# Stiffness, drag and exposure time from a sampled trap spectrum

## The data

A camera records one coordinate of a polystyrene bead of diameter $d$ = 1 µm, held in optical tweezers at $T$ = 295 K. The frame rate is $f_s$ = 5000 Hz. The readings below were made for this exercise and are rounded as data are. Each is assumed to carry an independent relative standard error $\epsilon$ = 1 %.

| Reading | Value |
|---|---|
| Variance $V$ of the recorded positions | 62.6 nm² |
| Spectral density $P_0$ at zero frequency | 0.0616 nm²/Hz |
| Spectral density $P_N$ at $f_s/2$ | 0.00724 nm²/Hz |

**Find the trap stiffness $k$, the drag coefficient $\zeta$ and the exposure time $W$, with their errors.** At each prompt, answer before reading on.

The model has a harmonic trap, constant drag, no inertia and a white thermal force, and the motion is stationary. Each frame reports the uniform average of the position over a time $0<W\le 1/f_s$, with no detection noise. Spectra are one-sided: their integral over positive frequencies is the variance. Values at the ends of the band are limits of this density.

## Step 1: the continuous motion

The Langevin equation is

$$\zeta\dot x=-kx+F(t),\qquad \langle F(t)F(t')\rangle=2\zeta k_BT\,\delta(t-t'),$$

with $\langle F\rangle=0$. Define $\gamma=k/\zeta$.

> **Predict.** Which of $k$ and $\zeta$ sets the variance of $x$?

The stationary solution is $x(t)=\zeta^{-1}\int_0^\infty e^{-\gamma t'}F(t-t')\,dt'$. Averaging the product of two such integrals gives

$$C(t)=\langle x(t)x(0)\rangle=\sigma^2e^{-\gamma|t|},\qquad \sigma^2=\frac{k_BT}{k}.$$

The stiffness sets the variance, and the drag enters through the decay rate. The spectrum is the Lorentzian

$$P_L(f)=4\int_0^\infty C(t)\cos(2\pi ft)\,dt=\frac{D}{\pi^2(f_c^2+f^2)},$$

where $D=k_BT/\zeta$ and $f_c=k/(2\pi\zeta)$.

## Step 2: sampling

Take instantaneous samples first. Their covariance at a lag of $n$ frames is $C_n=\sigma^2c^{|n|}$, with $c=e^{-b}$ and $b=\gamma/f_s=2\pi f_c/f_s$.

> **Predict.** The variance is unchanged, but the band ends at $f_s/2$. Where does the power above it go?

With $\theta=2\pi f/f_s$, the spectrum of a sampled record is

$$P(f)=\frac{2}{f_s}\sum_{n=-\infty}^{\infty}C_ne^{-in\theta}.$$

Summing the geometric series for positive and negative $n$ gives

$$P_s(f)=\frac{2\sigma^2}{f_s}K(\theta),\qquad K(\theta)=\frac{1-c^2}{1+c^2-2c\cos\theta}.$$

By the Poisson summation formula, $P_s(f)=\sum_m P_L(f+mf_s)$, summed over all integers $m$. The power above $f_s/2$ is folded into the band. This is aliasing.

## Step 3: exposure

Now average each frame over $W$, and put $a=\gamma W=kW/\zeta$. Measuring time within the two exposures by fractions $u$ and $v$ of $W$,

$$C_n=\sigma^2\int_0^1\!\!\int_0^1 e^{-|nb+a(u-v)|}\,du\,dv.$$

> **Predict.** Does the averaging multiply every $C_n$ by the same factor?

It does not. For $n=0$, the regions $u>v$ and $u<v$ contribute equally, and

$$V=C_0=\sigma^2S(a),\qquad S(a)=\frac2a-\frac{2(1-e^{-a})}{a^2}.$$

For $n\ge1$, the premise $W\le1/f_s$ means $a\le b$, so $nb+a(u-v)$ is nowhere negative. The integral factorises:

$$C_n=Ac^n,\qquad A=\sigma^2G(a),\qquad G(a)=\frac{2(\cosh a-1)}{a^2}.$$

Both factors tend to 1 as $a\to0$. The factor $S$ decreases with $a$, because its integrand $e^{-a|u-v|}$ does. The factor $G$ increases without bound, because its power series in $a^2$ has positive coefficients. Exposure therefore lowers the variance and raises the covariance between different frames.

The covariances are those of Step 2 with $A$ in place of $\sigma^2$, plus an extra $V-A$ at $n=0$. The recorded spectrum is

$$P(f)=\frac{2}{f_s}\left[V-A+AK(\theta)\right].$$

## Step 4: inversion

> **Predict.** This spectrum contains $V$, $A$ and $b$, and $V$ is read directly. How would you isolate the other two?

Put $U_0=f_sP_0/2$ and $U_N=f_sP_N/2$, and take their differences from $V$. Since $K(0)=(1+c)/(1-c)$ and $K(\pi)=(1-c)/(1+c)$,

$$p=U_0-V=\frac{2A}{e^b-1},\qquad q=V-U_N=\frac{2A}{e^b+1}.$$

Then $1/q-1/p=1/A$ and $1/q+1/p=e^b/A$, so

$$A=\frac{pq}{p-q},\qquad b=\ln\frac{p+q}{p-q}.$$

The unknown $\sigma^2$ cancels from the ratio

$$\frac AV=\frac{G(a)}{S(a)}=\frac{\cosh a-1}{a-1+e^{-a}}.$$

By Step 3 this ratio rises monotonically from 1 to infinity, so it has one positive root $a$ whenever $A>V$. Data with $p>q>0$, $A>V$ and a root $a\le b$ thus determine one set of parameters:

$$k=\frac{k_BT\,S(a)}{V},\qquad \zeta=\frac{k}{bf_s},\qquad W=\frac{a}{bf_s}.$$

Our readings give $p$ = 91.4 nm² and $q$ = 44.5 nm². Hence $A$ = 86.7 nm², $b$ = 1.06 and $a$ = 0.855, and all three conditions hold. With $S$ = 0.767, the parameters are $k$ = 0.0499 pN/nm, $\zeta$ = 9.38 nN s/m and $W$ = 161 µs.

## Step 5: how the errors carry through

> **Predict.** Is $k$ known to the same relative precision as the readings?

Let $\epsilon_0$, $\epsilon_V$ and $\epsilon_N$ be the relative errors of $P_0$, $V$ and $P_N$. Work to first order in them, and treat $T$, $f_s$ and $d$ as free of error. Then

$$\delta p=U_0\epsilon_0-V\epsilon_V,\qquad \delta q=V\epsilon_V-U_N\epsilon_N.$$

Differentiating the expressions for $1/A$ and $b$ gives

$$\delta\ln A=A\left(\frac{\delta q}{q^2}-\frac{\delta p}{p^2}\right),\qquad \delta b=\frac{2(p\,\delta q-q\,\delta p)}{p^2-q^2}.$$

For the root $a$ we need the logarithmic slopes

$$g=\frac{G'}{G}=\coth\frac a2-\frac2a,\qquad s=\frac{S'}{S}=\frac{1-e^{-a}}{a-1+e^{-a}}-\frac2a.$$

The equation $A/V=G/S$ yields

$$\delta a=\frac{\delta\ln A-\epsilon_V}{g-s},$$

and the three parameters follow:

$$\delta\ln k=s\,\delta a-\epsilon_V,\qquad \delta\ln\zeta=\delta\ln k-\frac{\delta b}{b},\qquad \delta\ln W=\frac{\delta a}{a}-\frac{\delta b}{b}.$$

Each is a linear combination of the three reading errors. For independent readings, its standard error is $\epsilon$ times the square root of the sum of the squared coefficients.

| Change | Coefficient of $\epsilon_0$ | Coefficient of $\epsilon_V$ | Coefficient of $\epsilon_N$ | Standard error |
|---|---|---|---|---|
| $\delta\ln k$ | 1.07 | -2.61 | 0.53 | 2.9 % |
| $\delta\ln\zeta$ | 3.10 | -5.12 | 1.02 | 6.1 % |
| $\delta\ln W$ | -2.33 | 4.01 | -1.67 | 4.9 % |

All three parameters are less precise than the readings. In each row the variance has the coefficient of largest magnitude, so it is the reading most worth improving.

> **Predict.** What do the coefficients in each row add up to?

Multiplying all readings by one factor multiplies $p$, $q$ and $A$ by it and leaves $a$ and $b$ unchanged. The sums are therefore $-1$, $-1$ and $0$. A small relative error $\lambda$ in the length calibration changes every reading by $2\lambda$. It shifts $k$ and $\zeta$ by the relative amount $-2\lambda$ and leaves $W$ unchanged.

## Step 6: the result

Within the model,

- $k$ = (0.0499 ± 0.0014) pN/nm,
- $\zeta$ = (9.4 ± 0.6) nN s/m,
- $W$ = (161 ± 8) µs.

The corner frequency is $f_c$ = 847 Hz. Assume Stokes' law $\zeta=3\pi\eta d$ for a no-slip sphere in an unbounded fluid at low Reynolds number. The model fluid then has viscosity $\eta$ = (1.00 ± 0.06) mPa s.

> **Predict.** In which direction would you err by taking $k=k_BT/V$?

That estimate equals $k/S(a)$, so it is too large. Here it is 0.0651 pN/nm, an excess of 30 %, which is more than five standard errors of the inferred stiffness.

At $f_s/2$, aliasing and blur act in opposite directions. The inferred Lorentzian has the value 0.00632 nm²/Hz there. Sampling raises it to 0.0159 nm²/Hz, and exposure lowers that to the recorded 0.00724 nm²/Hz.

The spectral density is plotted across the whole band for the inferred $k$ and $\zeta$, with $f_s$ = 5000 Hz. Aliasing lifts $P_s$ above the Lorentzian $P_L$ at every frequency, and the exposure of $W$ = 161 µs brings the recorded spectrum $P$ back close to $P_L$. The curve $P$ passes through the two readings by construction.

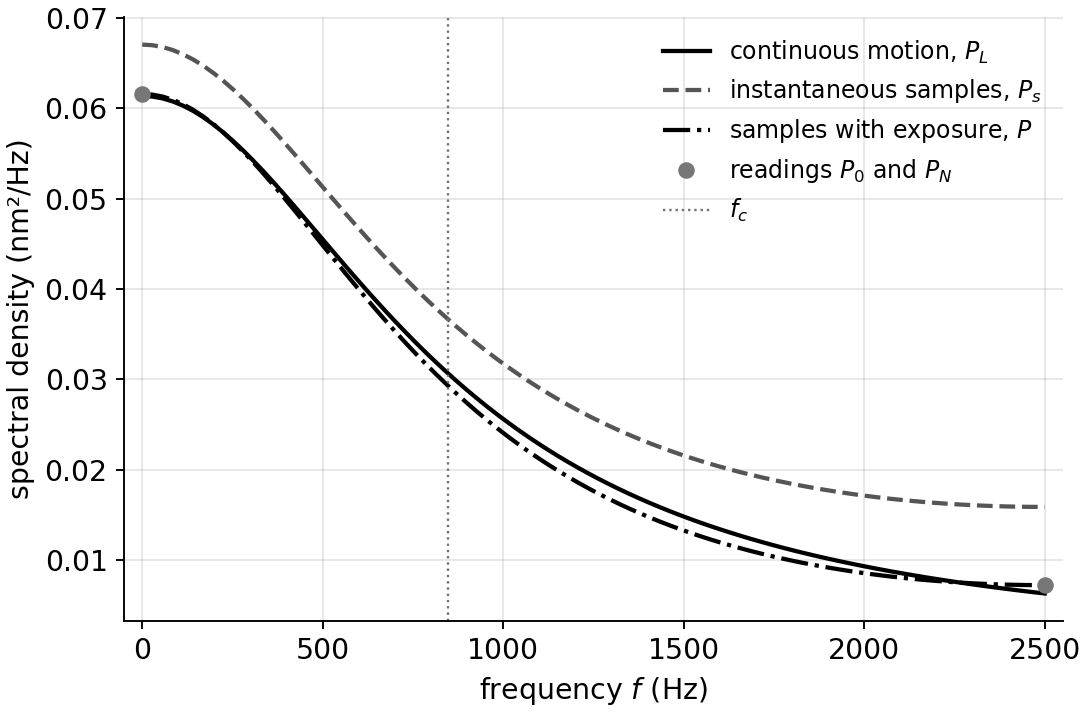

